# Longuet-Higgins–Salem instability of a large [4n+2]annulene

## Model and dimensions

Take a Hückel ring of $N=4n+2$ carbon atoms ($n\ge1$) with one π electron each, static nuclei, zero overlap and the Coulomb integral as energy zero. Bond lengths alternate as $r_0\mp u$ about a fixed mean. The resonance integrals are linear in length, with slope of magnitude $a$:

$$\beta_{1,2}=\beta(1\pm\delta),\qquad t=-\beta>0,\qquad \delta=au/t.$$

Reversing $\delta$ exchanges short and long bonds, and neither integral may change sign, so we take $0\le\delta\le1$. Each σ bond is harmonic with stiffness $k$. Terms linear in $u$ cancel between neighbouring bonds, leaving $ku^2/2$ per atom.

The parameters $t,a,k$ involve two dimensions, energy and length, and form one independent pure number,

$$\lambda=\frac{4a^2}{\pi kt}.$$

The equilibrium $\delta$ is therefore a function of $\lambda$ and $N$. Energies scale with $t$, and $u$ with $t/a$.

## Results

**1. Weak coupling.** The infinite ring alternates for every $\lambda>0$, with orbital gap $\Delta=4t\delta$. As $\lambda\to0$,

$$\delta=\delta_0\left[1+\frac{3-\lambda}{4\lambda}\delta_0^2+\dots\right],\qquad \delta_0=4e^{-1-1/\lambda}.$$

Since $1/\lambda\propto k$, the gap is exponentially small in the stiffness. The leading energy gain per atom is $t\delta_0^2/\pi$. The correction in brackets reaches one tenth at $\lambda=$ 0.69, which we take as the crossover out of this regime.

**2. Strong coupling.** For $\lambda\ge4/\pi$ the infinite ring has $\delta=1$: isolated double bonds. Just below that value,

$$1-\delta\simeq\frac43\left(\frac{4}{\pi\lambda}-1\right).$$

**3. Size threshold.** A finite ring alternates if and only if $\lambda>\lambda_c(N)$, where, with Euler's constant $\gamma$,

$$\frac1{\lambda_c}=\ln\frac{4N}{\pi}+\gamma-1-\frac{5\pi^2}{36N^2}+O(N^{-4}).$$

For small $\lambda$ the critical size is

$$N_c\simeq N_0\left(1+\frac{5\pi^2}{36N_0^2}\right),\qquad N_0=\frac{\pi e^{-\gamma}}{\delta_0}.$$

**4. Size scaling.** For $\lambda\to0$ at fixed $N\delta_0$, the ratio $\delta/\delta_0$ is a function of $N/N_0$. Just above threshold and far above it, respectively,

$$\delta^2\simeq\frac{8\pi^2}{7\zeta(3)N^2}\ln\frac{N}{N_0},\qquad \frac{\delta}{\delta_0}\simeq1-\sqrt{\frac{2\pi}{N\delta_0}}\,e^{-N\delta_0}.$$

Ring size and alternation contribute equally to the gap at $N_\times=$ 1.89 $N_0$.

## Proofs

### Equilibrium condition

A Bloch wave with phase $2\theta$ per two-atom cell gives a $2\times2$ Hamiltonian with off-diagonal element $\beta_1+\beta_2e^{2i\theta}$. Its eigenvalues are $\pm2tw(\theta_j)$, with

$$w=\sqrt{\cos^2\theta+\delta^2\sin^2\theta},\qquad \theta_j=\frac{2\pi j}{N},\quad j=-n,\dots,n.$$

With the lower levels doubly occupied, the total energy per atom in units of $4t/\pi$ is

$$f=\frac{\delta^2}{2\lambda}-\frac\pi N\sum_jw(\theta_j).$$

Hence

$$f'=\delta\left[\frac1\lambda-D_N(\delta)\right],\qquad D_N=\frac\pi N\sum_j\frac{\sin^2\theta_j}{w(\theta_j)}.$$

$D_N$ decreases strictly with $\delta$, so the minimum is unique. It lies at $\delta=0$ if $1/\lambda\ge D_N(0)$, at $\delta=1$ if $1/\lambda\le D_N(1)$, and otherwise at the root of $D_N=1/\lambda$. The frontier levels $j=\pm n$ give

$$\Delta=4t\sqrt{\sin^2(\pi/N)+\delta^2\cos^2(\pi/N)}.$$

### Infinite ring

The sums become complete elliptic integrals $E$ and $K$ of parameter $m=1-\delta^2$. The π energy per atom is $(4\beta/\pi)E(m)$, and $D_\infty=(K-E)/m$. With $L=\ln(4/\delta)$, their expansions up to remainders $O(\delta^4L)$ are

$$E=1+\frac{\delta^2}{2}\left(L-\frac12\right),\qquad K=L+\frac{\delta^2}{4}(L-1),$$

$$D_\infty=L-1+\delta^2\left(\frac34L-1\right).$$

$D_\infty$ diverges as $\delta\to0$ and thus exceeds any finite $1/\lambda$: the uniform chain is unstable. Solving $L-1=1/\lambda$ gives $\delta_0$, and inserting $L=1+1/\lambda$ in the $\delta^2$ term gives the correction. To leading order,

$$f(\delta_0)-f(0)=\frac{\delta_0^2}{2}\left[(L-1)-\left(L-\frac12\right)\right]=-\frac{\delta_0^2}{4},$$

which completes result 1.

Near $\delta=1$, expanding $1/w$ in $m\simeq2(1-\delta)$ gives $D_\infty\simeq(\pi/4)(1+3m/8)$. Equating this to $1/\lambda$ yields result 2.

### Threshold

We need $1/\lambda_c=D_N(0)$, whose summand is $\sec\theta-\cos\theta$. The points $x=\theta_j+\pi/2$ are the midpoints of $N/2$ equal intervals of $(0,\pi)$. Write $\sec\theta=1/x+1/(\pi-x)+g(x)$, with $g$ smooth. Including the prefactor $\pi/N$, there are three contributions, each with remainder $O(N^{-4})$:

- The cosines give $-(\pi/N)/\sin(\pi/N)=-1-\pi^2/(6N^2)$.
- The poles give $\sum_{l=0}^{N/2-1}(l+\tfrac12)^{-1}=\ln2N+\gamma+1/(6N^2)$.
- Since $\int_0^\pi g\,dx=2\ln(2/\pi)$ and $g'(0)=-g'(\pi)=1/6-1/\pi^2$, the Euler–Maclaurin midpoint formula gives $\ln(2/\pi)+\pi^2/(36N^2)-1/(6N^2)$ for $g$.

Adding them gives result 3, and solving for $N$ by iteration gives $N_c$.

### Scaling limit

Expand $D_N$ to order $\delta^2$. For large $N$ the coefficient is dominated by the two band ends, where $\cos\theta_j\simeq(2l+1)\pi/N$. Using $\sum_{l\ge0}(2l+1)^{-3}=7\zeta(3)/8$,

$$D_N(\delta)-\frac1\lambda\simeq\ln\frac N{N_0}-\frac{7\zeta(3)}{8\pi^2}N^2\delta^2.$$

Its zero is the onset law.

For general $N\delta$, Poisson summation gives

$$D_N=D_\infty+2\sum_{p\ge1}\int_0^{\pi/2}\frac{\sin^2\theta}{w}\cos(pN\theta)\,d\theta.$$

Put $\theta=\pi/2-\varphi$. Because $N/2$ is odd, the cosine becomes $(-1)^p\cos(pN\varphi)$. In the scaling limit $\sin^2\theta/w\to(\varphi^2+\delta^2)^{-1/2}$, whose cosine transform is the modified Bessel function $K_0$. With $D_\infty\simeq1/\lambda+\ln(\delta_0/\delta)$, equilibrium requires

$$\ln\frac\delta{\delta_0}=2\sum_{p\ge1}(-1)^pK_0(pN\delta).$$

The first term, with $K_0(z)\simeq\sqrt{\pi/2z}\,e^{-z}$, gives the large-ring law.

In this limit $\Delta=4t\sqrt{(\pi/N)^2+\delta^2}$. The two terms are equal at $N\delta=\pi$, so

$$\frac{N_\times}{N_0}=\exp\left[\gamma-2\sum_{p\ge1}(-1)^pK_0(p\pi)\right].$$

Below threshold the gap is $4\pi t/N$. For $N\gg N_\times$ it is $4t\delta[1+\pi^2/(2N^2\delta^2)]$ to first correction. The geometry thus converges exponentially in $N$, but the gap as $N^{-2}$.

## Numbers for a model annulene

Assume $t=$ 2.5 eV, $a=$ 5 eV/Å and the three stiffnesses below; all results belong to this model. Here $\delta_\infty$ is the numerical root of $D_\infty=1/\lambda$.

| $k$ (eV/Å²) | $\lambda$ | $\delta_0$ | $\delta_\infty$ | $4t\delta_\infty$ (eV) | $N_c$ |
|---|---|---|---|---|---|
| 25 | 0.509 | 0.2066 | 0.2191 | 2.19 | 8.70 |
| 50 | 0.255 | 0.02899 | 0.02906 | 0.291 | 60.9 |
| 100 | 0.127 | 5.712 × 10⁻⁴ | 5.712 × 10⁻⁴ | 0.00571 | 3090 |

Each doubling of $k$ replaces $\delta_0$ by $e\delta_0^2/4$. For the middle stiffness, long and short bonds of the infinite ring differ by $2u=$ 0.0291 Å, the energy gain is 0.671 meV per atom, and $N_\times=$ 115. Minimising $f$ for finite rings with this stiffness gives:

| $N$ | $\delta/\delta_\infty$ | $\Delta$ (eV) | Gap at $\delta=0$ (eV) |
|---|---|---|---|
| 58 | 0 | 0.541 | 0.541 |
| 62 | 0.234 | 0.511 | 0.506 |
| 102 | 0.910 | 0.406 | 0.308 |
| 202 | 0.997 | 0.329 | 0.156 |
| 402 | 1.000 | 0.301 | 0.0781 |

Alternation sets in between $N=$ 58 and 62. At $N=$ 202 it falls short of its limit by 0.29%, while the gap still exceeds its limit by 13%.

The alternation term $4t\delta$ rises steeply from zero at $N_c$, crosses the falling size term $4\pi t/N$ at $N_\times$ and levels off well before the gap $\Delta$ does. The curves show these two terms and $\Delta$, their sum in quadrature, in the scaling limit for $t=$ 2.5 eV and $\lambda=$ 0.255. The points are the gaps of the finite rings in the table.

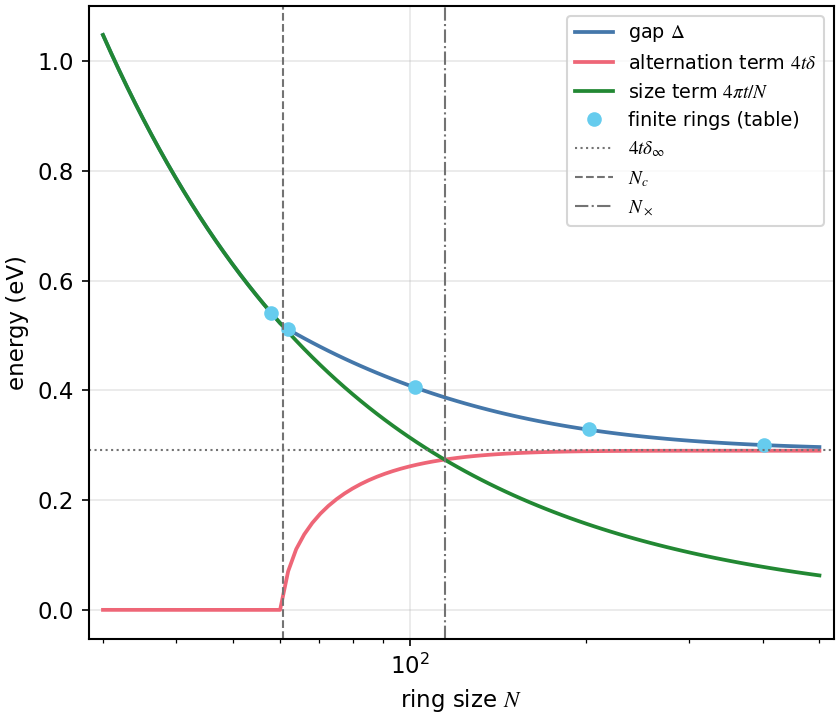

